# How long until the next molecule lands?

Picture a surface in contact with a gas. Molecules land on it and stick, each needing an open place. Suppose every open place catches molecules at the same steady rate: 20 per second, a round number chosen for this model. One open place on its own then waits 1/20 of a second, or 50 milliseconds, on average.

With many open places, the next landing can happen at any of them. A thousand places offer a thousand times as many chances in each instant, so the average wait is a thousand times shorter. If $k$ is the rate for one place and $A$ the number of open places,

$$\text{average wait}=\frac{1}{kA}.$$

Chance still decides each individual wait. The curves, calculated from this rule, show how the waits are spread out for four values of $A$.

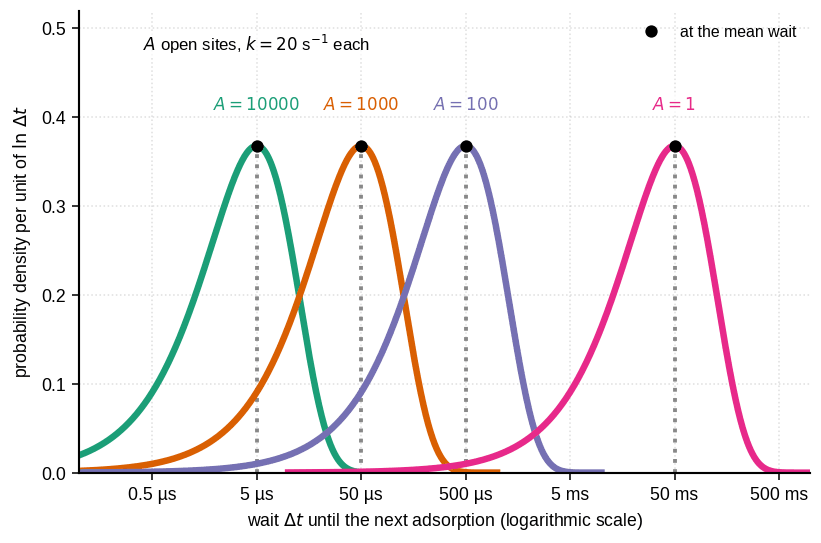

Each labelled step along the bottom multiplies the time by ten. The area under a curve between two times is the share of waits that fall between them.

Start at the green peak and move to the orange one. The number of open places has dropped by a factor of ten, and the peak has moved one labelled step to the right. From purple to pink it moves two steps, because $A$ has dropped by a factor of a hundred.

## One shape, four positions

Apart from their positions, the curves are identical. The height depends only on $r$, the wait divided by its average:

$$\text{height}=r\,e^{-r}.$$

This is largest at $r=1$, which is why every black dot sits on a summit. Changing the number of places changes the average, and the whole pattern of luck stretches with it. On an axis where equal distances mean equal ratios, stretching becomes sliding.

The shape is lopsided. Go one labelled step left of any peak that has room for it, and the curve is still clearly above the floor. Go one step right, and it has sunk into the axis. The formula turns this into odds. About one wait in ten is shorter than a tenth of the average, since $1-e^{-0.1}\approx0.095$. Only about one in 22,000 is longer than ten times the average, since $e^{-10}\approx1/22{,}000$. A short wait takes one early landing anywhere. A long one requires every open place to stay empty the whole time, and each further average wait cuts the chance of that by another factor of $e\approx2.7$.

## Draw the missing curve

There is a wide gap between purple and pink. Put $A=10$ into it. The total rate is $20\times10=200$ landings per second, so the average wait is 5 milliseconds. Slide any of the curves until its dot stands above that mark, and the new curve is finished, height included.

Sliding also answers a harder question. Suppose you record a single wait and must decide whether the surface had 1000 open places or 100, with no reason beforehand to favour either. Find where orange and purple cross. For a shorter wait, orange is higher and 1000 is the better bet; for a longer one, choose 100.

Where is the dividing line between 100 places and 10? Both curves of the pair have moved one step to the right, so their crossing has too. Read the old crossing time from the figure and multiply by ten. You should get a little over one millisecond.

## Now change the gas

Suppose a denser gas raises the rate for each open place from 20 to 200 per second, and 100 places are open. Nothing needs to be redrawn. Only the product $kA$ enters the law, and here it is 20,000 landings per second. Work out the average wait, then look for the dot above it: the curve you need is already there, under a different label.